Bias stability window of a resonant-tunnelling diode: limits and scaling

Result

A bias point on the falling branch of the diode curve is stable against small disturbances if and only if

L/(Rn·C) < R < Rn.

Such an R exists if and only if L < Rn²·C. Once R is chosen, the limit on L is the tighter one, L < R·Rn·C.

Model and conventions

An ideal voltage source feeds the diode through a total series resistance R and inductance L. The diode is a capacitance C in parallel with a static current f(v). At the bias point f′(v) = −1/Rn, with Rn > 0. All four parameters are positive constants, and disturbances vary as exp(st), so Re s < 0 means decay.

For small deviations i of the feed current and v of the diode voltage:

L di/dt = −R·i − v
C dv/dt = i + v/Rn

Eliminating i gives

s² + [R/L − 1/(Rn·C)]·s + (1 − R/Rn)/(L·C) = 0.

A real quadratic s² + a·s + b has both roots in the left half-plane if and only if a > 0 and b > 0. The first condition gives the lower edge of the window, the second the upper edge.

Dimensional analysis

R, L, C and Rn contain two independent dimensions, resistance and time. Two dimensionless groups therefore remain:

r = R/Rn and λ = L/(Rn²·C).

With the time unit τ = Rn·C and σ = sτ, the equation becomes

λσ² + (r − λ)σ + 1 − r = 0.

The window is λ < r < 1, a triangle in the (λ, r) plane with its tip at λ = r = 1.

Substituting σ = 1 − δ gives λδ² − (λ + r)δ + 1 = 0. With S = λ + r and κ = λ/S², the roots are real for κ ≤ 1/4. The smaller δ belongs to the larger σ, which decides stability:

σ = 1 − 2/[S·(1 + √(1 − 4κ))] = 1 − (1 + κ + …)/S.

For κ > 1/4 the roots are a complex pair with Re σ = (1 − r/λ)/2.

Small and large regimes

In each limit below, the parameters not named stay fixed. The first three limits have κ → 0, so the expansion above applies.

1. Small L or large C, with R ≠ Rn. Here λ → 0, and expanding to first order in λ gives
s ≈ −(1/C)·(1/R − 1/Rn)·[1 + L/(R²·C)].
For R < Rn the point is stable, and the inductance speeds up this slow decay at first order.

2. Large L, small C or small Rn. Here λ → ∞ and S is dominated by λ, so
s ≈ 1/(Rn·C) − Rn/L.
The diode charges its own capacitance with growth rate 1/τ, and the point is unstable.

3. Large R. Here S is dominated by r, so
s ≈ 1/(Rn·C) − 1/(R·C).
This is positive for R > Rn: the disturbance runs away without oscillation.

4. Small R. The sum of the two roots is 1/(Rn·C) − R/L, which is positive once R < L/(Rn·C). At least one root then grows. For L < 4Rn²·C and R → 0 the roots are complex, and each has Re s = 1/(2Rn·C) − R/(2L).

5. Large Rn. The equation tends to that of a series RLC circuit, s² + (R/L)s + 1/(L·C) = 0. While the roots are complex, the negative resistance changes the damping to Re s = −R/(2L) + 1/(2Rn·C).

6. R just below Rn, with λ < 1. Put r = 1 − ε and σ = −aε − bε². Order ε gives a = 1/(1 − λ), and order ε² gives b = a³. Hence
σ ≈ −ε/(1 − λ) − ε²/(1 − λ)³.
To leading order the decay rate is (Rn − R)/(Rn²·C − L), which vanishes at the upper edge.

Where the crossovers lie

Lower edge, R = L/(Rn·C). The times L/R and Rn·C are equal. For λ < 1 the roots are ±iω with ω² = 1/(L·C) − 1/(Rn·C)², so the linear disturbance oscillates at constant amplitude.

Upper edge, R = Rn. One root is zero, and the load line is tangent to the diode curve.

Ringing to monotone decay. The condition κ = 1/4 reads r + λ = 2√λ, or

R* = 2√(L/C) − L/(Rn·C).

For λ < 1, R* lies inside the window, because 2√λ − λ exceeds λ and equals 1 − (1 − √λ)². Below R* the decay rate (r/λ − 1)/2 rises with r. Above R* the deciding root obeys dσ/dr = (1 − σ)/√[(r − λ)² − 4λ(1 − r)] > 0, so its decay slows. R* therefore gives the fastest decay of the slowest mode, at the rate 1/√(L·C) − 1/(Rn·C).

Which edge limits Rn. At fixed R, L and C, stability requires Rn to exceed both R and L/(R·C). These two bounds are equal at L = R²·C.

Numbers for a 10 fF diode on a wafer probe

The model represents an InGaAs/AlAs resonant-tunnelling diode with C = 10 fF. Assumed are Rn = 100 Ω, a total series resistance R = 50 Ω and four values of the total series inductance, 5, 20, 80 and 200 pH. The results belong to this model circuit.

The time unit is τ = 1 ps. A window exists for L below 100 pH, but at the chosen R stability needs L below 50 pH. The two bounds on Rn cross at L = 25 pH.

L = 5 pH: λ = 0.0500, window from 5 Ω to 100 Ω, R* = 39.7 Ω. R lies above R*, so the decay is monotone.

L = 20 pH: λ = 0.200, window from 20 Ω to 100 Ω, R* = 69.4 Ω. R lies between the lower edge and R*, so the disturbance rings and decays.

L = 80 pH: λ = 0.800, window from 80 Ω to 100 Ω. R lies below the window, and an oscillation grows at 0.188 ps⁻¹. The condition L < Rn²·C is met, yet this bias point is unstable.

L = 200 pH: λ = 2. The lower edge, 200 Ω, exceeds Rn, so no series resistance gives stability.

The stable region is a triangle between the rising lower edge and the horizontal upper edge, and it closes at L = 100 pH. Of the four cases at R = 50 Ω, only the two with the smallest L lie inside it, one on each side of R*. The edges and R* are plotted against L with C = 10 fF and Rn = 100 Ω held fixed.

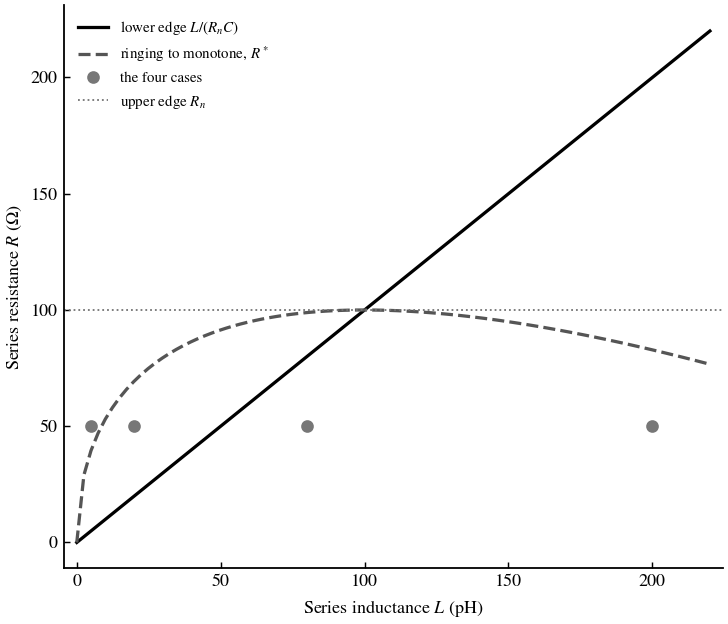

The first case tests the small-L expansion. The leading term gives a decay rate of 1 ps⁻¹, the corrected formula 1.20 ps⁻¹ and the full root 1.30 ps⁻¹.

In the second case the amplitude decays at 0.750 ps⁻¹ while ringing at ω/(2π) = 222 GHz. Raising R to R* would increase the decay rate to 1.24 ps⁻¹.

Scaling with diode area

Let C = c·A and Rn = ρ/A, with c and ρ fixed, and let R and L be independent of the area A. The window becomes

L/(ρ·c) < R < ρ/A.

The lower edge does not depend on area; the upper edge falls as 1/A. A smaller diode therefore widens the window from above, but cannot rescue a bias point that lies below the lower edge. The window closes at A = ρ²·c/L.

For L = 20 pH, the window closes when the area grows by a factor of 5. At the chosen R, stability is already lost at a factor of 2.

Covering the whole falling branch

Let Rm be the smallest Rn on the branch. Both edges are most restrictive there, so L/(Rm·C) < R < Rm makes every bias point with finite Rn on the branch stable. If f′ ≥ 0 outside the branch, then v + R·f(v) has slope 1 + R·f′ ≥ 1 − R/Rm > 0 everywhere. Each source voltage then has at most one bias point.